**Best ring radius under a silicon wafer: what happens when one thing changes?**

**Question**

A 200 mm silicon wafer, 0.725 mm thick and of (111) orientation, lies level on a concentric quartz ring during heat treatment. I want to keep the bending stress from its own weight low, because that stress helps to drive slip. Suppose the ring has the radius that makes the largest bending stress as small as possible. What happens to that stress if I change one thing and leave the rest alone?

(a) The ring radius is 5 mm too large.
(b) The ring radius is 5 mm too small.
(c) The wafer is thinned to 0.5 mm.
(d) A 300 mm wafer of the original thickness is put on the same ring.
(e) Heat lowers all elastic constants to 0.9 of their values.

I would like to see the sign of each effect before the number.

**Answer**

In short: (a) and (b) both raise the stress, and (a) raises it more. (c) raises it as 1/thickness. (d) raises it by more than the square of the diameter ratio. (e) leaves the stress alone and increases the sag.

**Premises and conventions**

The wafer is a thin elastic plate with small deflections and a uniform temperature. The ring is rigid and frictionless, and it pushes upward along a circle. "Best" means the smallest value of the largest bending moment per unit length, and so of the largest surface normal stress. It does not mean the smallest resolved shear stress on a slip system.

Symbols: wafer radius R, thickness h, density ρ, weight per area q = ρgh, ring radius a = xR, Poisson's ratio ν, Young's modulus E, bending stiffness D = Eh³/[12(1−ν²)]. The deflection w points downward and θ = dw/dr. The radial and tangential moments are

M_r = −D(θ′ + νθ/r), M_t = −D(θ/r + νθ′).

A positive moment stretches the lower face. I use u = r/R and the scaled moment m = 16M/(qR²).

**The moments**

Vertical equilibrium of a disc of radius r gives

inside the ring: D d/dr[(1/r) d(rθ)/dr] = qr/2
outside the ring: D d/dr[(1/r) d(rθ)/dr] = −q(R²−r²)/(2r).

The solutions, with θ finite at the centre, are

inside: θ = qr³/(16D) + C₁r
outside: θ = qr³/(16D) − [qR²/(4D)] r ln(r/R) + C₂r + C₃/r.

Put into the moment formulas, they become

inside: m_r = m₀ − (3+ν)u²
inside: m_t = m₀ − (1+3ν)u²
outside: m_r = A − (3+ν)u² + 4(1+ν) ln u + B/u²
outside: m_t = A − 4(1−ν) − (1+3ν)u² + 4(1+ν) ln u − B/u².

Here m₀ is the centre moment, and A and B replace C₂ and C₃. At the ring θ and m_r are continuous, so θ′ and m_t are continuous too. Subtracting the two continuity conditions gives B = −2(1−ν)x². The free rim needs m_r(1) = 0, so A = 3+ν+2(1−ν)x². Continuity of m_r then gives

m₀ = 3 + ν − 2(1−ν)(1−x²) + 4(1+ν) ln x.

At the ring the radial moment is m₀ − (3+ν)x². Call its opposite k:

k = (3+ν)x² − m₀.

**The best ring**

The two competing moments respond to the ring position as

dm₀/dx = 4(1−ν)x + 4(1+ν)/x
dk/dx = 2(1+3ν)x − 4(1+ν)/x.

For 0 < x < 1 and 0 ≤ ν < 1 the first is positive and the second negative. A wider ring raises the centre moment and relieves the ring line. As x → 0, k exceeds m₀; at x = 1, k = 0 and m₀ is positive. The curves therefore cross once, and the larger of the two is smallest at the crossing x₀:

2m₀ = (3+ν)x₀².

The scaled peak moment there is m* = (3+ν)x₀²/2. A wafer supported at its rim has 3+ν, so the best ring reduces the peak to the fraction x₀²/2.

Inside the ring, both moments run steadily from m₀ to their ring values, and at the ring m_t lies between m₀ and −k. Evaluating the outer formulas on a grid from ring to rim gives no larger magnitude than the peak, either at x₀ or at the changed ring positions below.

**Numbers for the starting point**

The threefold axis of a (111) wafer makes its in-plane elastic response isotropic. With cubic compliances s₁₁, s₁₂ and s₄₄,

1/E = (s₁₁+s₁₂)/2 + s₄₄/4
ν = −E(s₁₁ + 5s₁₂ − s₄₄/2)/6.

The compiled stiffnesses (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. With

s₁₁ = (C₁₁+C₁₂)/[(C₁₁−C₁₂)(C₁₁+2C₁₂)]
s₁₂ = −C₁₂/[(C₁₁−C₁₂)(C₁₁+2C₁₂)]
s₄₄ = 1/C₄₄

they give E = 169 GPa and ν = 0.262. I use these as the starting values of the model; their temperature is not stated. The density is an assumed 2300 kg/m³, and g = 9.81 m/s². The stresses and sags below are therefore those of this model wafer.

The crossing lies at x₀ = 0.7131, a ring diameter of 143 mm. The peak is 0.254 of the rim-supported value.

The two curves cross at x₀, and the upper one climbs away from the crossing on both sides, more steeply towards larger rings. They show the scaled centre moment m₀ and the scaled moment k at the ring line against x = a/R, with ν fixed at 0.262. To the left of the crossing k sets the peak, to the right m₀ does.

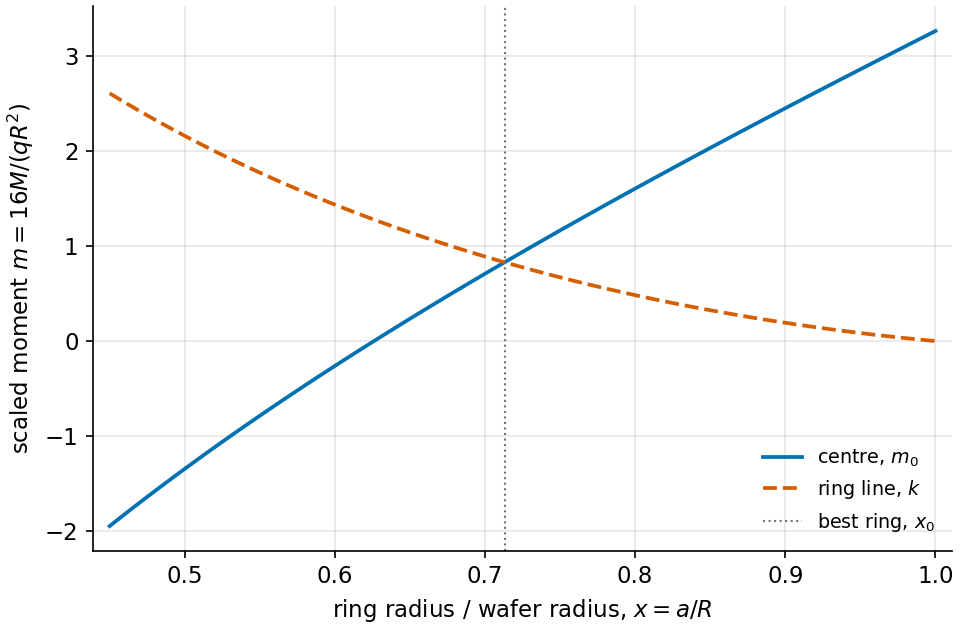

The surface stress is σ = 6M/h², so at the peak

σ = 3ρgR²m/(8h).

With m = m* this is 0.0968 MPa. At rim support it would be 0.381 MPa.

**(a) Ring too large**

*Reasoning.* Moving outward raises m₀ and lowers k, so the centre takes over as the most stressed place. The stress rises. The slope dm₀/dx at x₀ predicts a rise of 55.4 percent.

*Calculation.* At x = 0.763 the centre moment is m₀ = 1.28, against m* = 0.829 before. The largest stress becomes 0.149 MPa, a rise of 54.4 percent.

**(b) Ring too small**

*Reasoning.* Now k grows and the line above the ring takes over. The stress rises again, because x₀ is a kink where two curves cross. This side is less steep. In k = (3+ν)x² − m₀, moving inward lowers m₀, which raises k, but the first term shrinks and cancels part of that rise. The slope predicts 27.3 percent.

*Calculation.* At x = 0.663 one finds k = 1.07. The largest stress is 0.125 MPa, a rise of 29.4 percent.

For equal small errors, the outward one costs 2.03 times as much as the inward one. If the ring radius has a symmetric tolerance, the smaller worst case comes from aiming slightly inside x₀.

**(c) Thinner wafer**

*Reasoning.* The best x depends on ν alone, so the ring is still in the right place. The weight, and with it the moment, falls as h. The stress for a given moment grows as 1/h². Together σ ∝ 1/h, so the lighter wafer is the more highly stressed one.

*Calculation.* The factor is 0.725/0.5 = 1.45, and the stress becomes 0.140 MPa.

**(d) Larger wafer on the old ring**

*Reasoning.* Two effects add up. At fixed x the stress grows as R², which gives a factor 2.25. The unchanged ring also sits at a smaller x, well inside the best position, and there k exceeds m*. The total factor must be larger than the R² factor alone, and the peak must lie above the ring.

*Calculation.* The new ratio is x = 0.475, where k = 2.37. The stress rises by a factor 6.43, to 0.623 MPa. The centre moment is now m₀ = −1.63. Its negative sign means that the heavy overhang bends even the centre the other way, with the upper face stretched.

A ring enlarged in proportion to the wafer would restore x₀ and leave the R² factor alone. The stress would then be 0.218 MPa.

**(e) Softer silicon**

*Reasoning.* The moments contain the elastic constants through ν alone, and ν is a ratio of compliances. A common factor on all constants cancels. The best ring and the stress do not change. The sag is inversely proportional to D, so it grows.

*Calculation.* Integrating −θ from the centre to the ring gives the depth of the centre below the ring line:

w(0) − w(a) = [qR⁴/(16D)] [m₀x²/(2(1+ν)) − x⁴/4].

With 2m₀ = (3+ν)x² this reduces to

w(0) − w(a) = qa⁴/[32D(1+ν)].

For the starting wafer it is 1.82 µm. With all constants multiplied by 0.9 it becomes 2.02 µm, a rise of 11.1 percent, while the stress stays at 0.0968 MPa.

**Summary: largest stress relative to the starting wafer**

(a) ring too large: × 1.54
(b) ring too small: × 1.29
(c) thinner wafer: × 1.45
(d) larger wafer, same ring: × 6.43
(e) softer silicon: × 1